**Reading the hopping of a planar t2g band from its density of states**

**The model and the data**

Model the t2g bands of SrVO₃ by three decoupled orbitals on a simple cubic lattice of vanadium sites. Each orbital hops between nearest neighbours in its own plane, with amplitude −t and t > 0. For the xy orbital, with wavevectors in units of the inverse lattice constant,

ε(k) = ε₀ − 2t(cos kx + cos ky).

The other two orbitals follow by relabelling the axes. All densities below are per site, per orbital and per spin.

The following values, made for this exercise and rounded as data are, stand for the output of a band calculation. Energies ω are counted from the zero of that calculation.

- The density of states of the xy orbital peaks at ω = 0.70 ± 0.01 eV.
- At ω₁ = 0.10 eV, below the peak, the density is ρ₁ = 0.395 ± 0.005 eV⁻¹.
- At ω₂ = 2.20 eV, above the band, the on-site Green function is G₂ = 0.775 ± 0.005 eV⁻¹.

The energies ω₁ and ω₂ are set without error. The quoted errors are independent standard uncertainties. Find ε₀ and t from the first two readings, and keep the third as a check.

**Step 1: the Green function outside the band**

Write z = ω − ε₀. The on-site Green function is the zone average

G(z) = ⟨1/(z + 2t cos kx + 2t cos ky)⟩.

*Pause. Which change of angles turns the sum of cosines into a product?*

Take a = (kx + ky)/2 and b = (kx − ky)/2. Then cos kx + cos ky = 2 cos a cos b, and the zone average becomes an average over full periods of a and b. For z > 4t, the average over b uses ⟨1/(z + c cos b)⟩ = 1/√(z² − c²) with c = 4t cos a. What remains is

G(z) = (2/(πz)) ∫₀^{π/2} da/√(1 − (4t/z)² cos² a) = (2/(πz)) K(4t/z).

Here K(k) = ∫₀^{π/2} dθ/√(1 − k² sin² θ), with k the modulus. Shifting kx and ky by π shows that G(−z) = −G(z), so the formula holds for |z| > 4t.

**Step 2: the density of states inside the band**

The density is ρ(z) = ⟨δ(z + 4t cos a cos b)⟩.

*Pause. What does the average over b give now?*

For |c| > |z| the delta function has two roots per period, each with slope of magnitude √(c² − z²). The average is 1/(π√(c² − z²)), and it is zero for |c| < |z|. With q = |z|/(4t),

ρ = (1/(2π²t)) ∫₀^{arccos q} da/√(1 − q² − sin² a).

Substituting sin a = √(1 − q²) sin θ gives

ρ(z) = K(√(1 − q²))/(2π²t), for 0 < q < 1.

Two limits follow:

- At the band edge q → 1, K(0) = π/2 gives a step of height 1/(4πt).
- Near the centre, K(√(1 − q²)) → ln(4/q) gives ρ → ln(16t/|z|)/(2π²t).

Since K grows with its modulus, ρ falls as |z| grows. The peak therefore sits at z = 0, and the first reading gives ε₀ = 0.70 ± 0.01 eV.

**Step 3: solving for the hopping**

Let x = ε₀ − ω₁ = 0.600 eV. The unknown t stands both in the prefactor of ρ and inside K.

*Pause. Which product of the data depends on q alone?*

Multiply ρ₁ by x = 4tq:

π²xρ₁/2 = f(q), where f(q) = q K(√(1 − q²)).

Is the solution unique? Let E(k) = ∫₀^{π/2} √(1 − k² sin² θ) dθ. From dK/dk = E/(k(1 − k²)) − K/k,

f′(q) = (K − E)/(1 − q²), with both integrals at modulus √(1 − q²).

This is positive because the integrand of K exceeds that of E. So f rises steadily from 0 at q = 0 to π/2 at q = 1, and a data product between these values fixes one q.

The data product is 1.17, and its root is q = 0.576. Hence

t = x/(4q) = 0.261 eV.

Step 3 can be read from a graph of f(q) between the band centre, q → 0, and the band edge, q = 1, with the data product π²xρ₁/2 = 1.17 as a horizontal line for x = 0.600 eV and ρ₁ = 0.395 eV⁻¹. The curve rises steadily and meets the line only once, at q = 0.576.

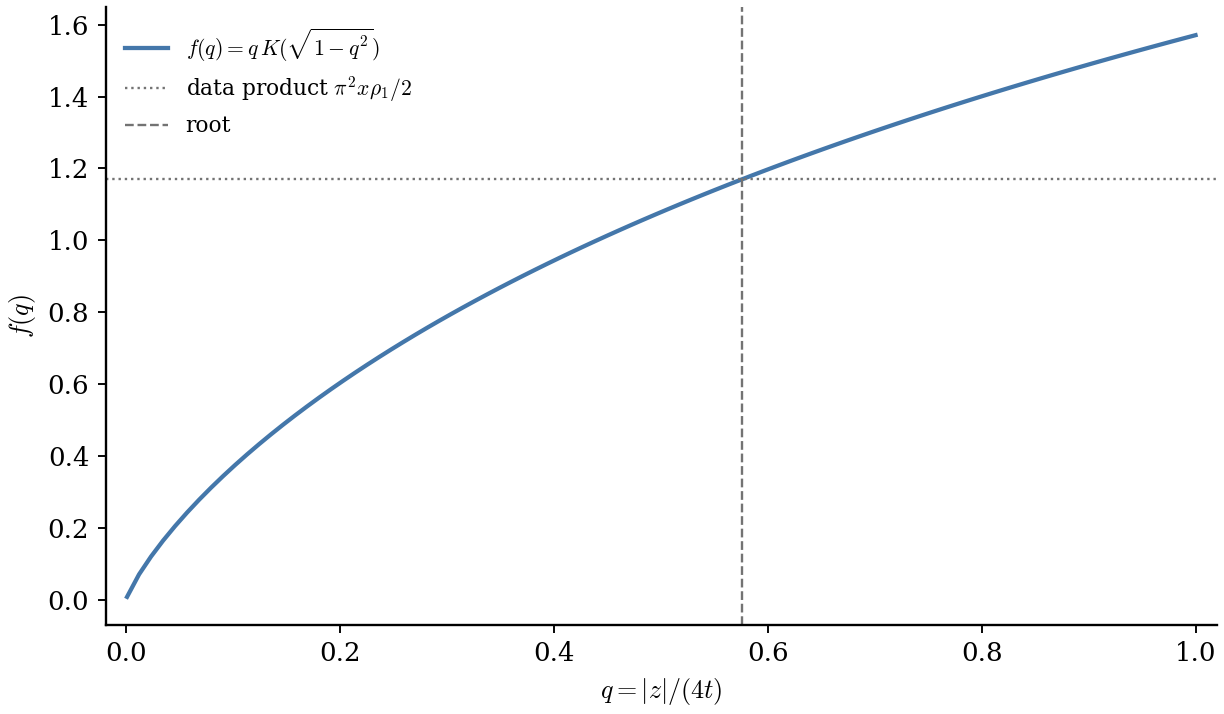

**Step 4: carrying the errors through**

*Pause. Will a density reading that is too high make t too large or too small?*

Define the logarithmic slope

s = q f′/f = (K − E)/((1 − q²)K) = 0.568.

Varying ln x + ln ρ₁ = ln f(q) + constant, with ln q = ln x − ln t + constant, gives

δx/x + δρ₁/ρ₁ = s(δx/x − δt/t).

Since ω₁ is fixed, δx = δε₀, and

δt/t = −(1/s) δρ₁/ρ₁ − ((1 − s)/s) δε₀/x.

A density that is too high makes t too small, and its relative error is multiplied by 1/s = 1.76. The two contributions to the error of t have magnitudes 0.0058 eV from the density and 0.0033 eV from the peak position. Adding them in quadrature gives

t = 0.261 ± 0.007 eV.

**Step 5: the lower band edge**

The lower edge lies at ω_b = ε₀ − 4t = -0.34 eV.

*Pause. May the errors of ε₀ and 4t be added in quadrature?*

They may not, because t was found with the help of ε₀. Insert δt first:

δω_b = [1 + 4t(1 − s)/(sx)] δε₀ + (4t/s) δρ₁/ρ₁.

The independent errors on the right may now be combined, which gives ±0.033 eV. Ignoring the correlation would give ±0.029 eV, which is too small: a peak position read too high raises ε₀ and lowers t, and both shifts raise the edge.

**Step 6: testing the result with the third reading**

Let y = ω₂ − ε₀ = 1.50 eV. This exceeds 4t = 1.04 eV, so Step 1 applies. The inferred parameters predict

G₂ = (2/(πy)) K(4t/y) = 0.781 eV⁻¹.

*Pause. The prediction has an error too. Through which two routes does ε₀ enter it?*

It enters through y and through t. Let r = d ln K/d ln k = E/((1 − k²)K) − 1 at k = 4t/y, which is 0.428. With δy = −δε₀,

δG₂/G₂ = r δt/t + (1 + r) δε₀/y

= −(r/s) δρ₁/ρ₁ + [(1 + r)/y − r(1 − s)/(sx)] δε₀.

The two routes have opposite signs and partly cancel. The predicted error is ±0.008 eV⁻¹. Prediction and reading differ by 0.006 eV⁻¹, less than their combined standard uncertainty of 0.010 eV⁻¹. The third reading is consistent with the planar model.

**Answer**

ε₀ = 0.70 ± 0.01 eV and t = 0.261 ± 0.007 eV. The step at either band edge then has height 1/(4πt) = 0.305 ± 0.008 eV⁻¹, with the same relative error as t.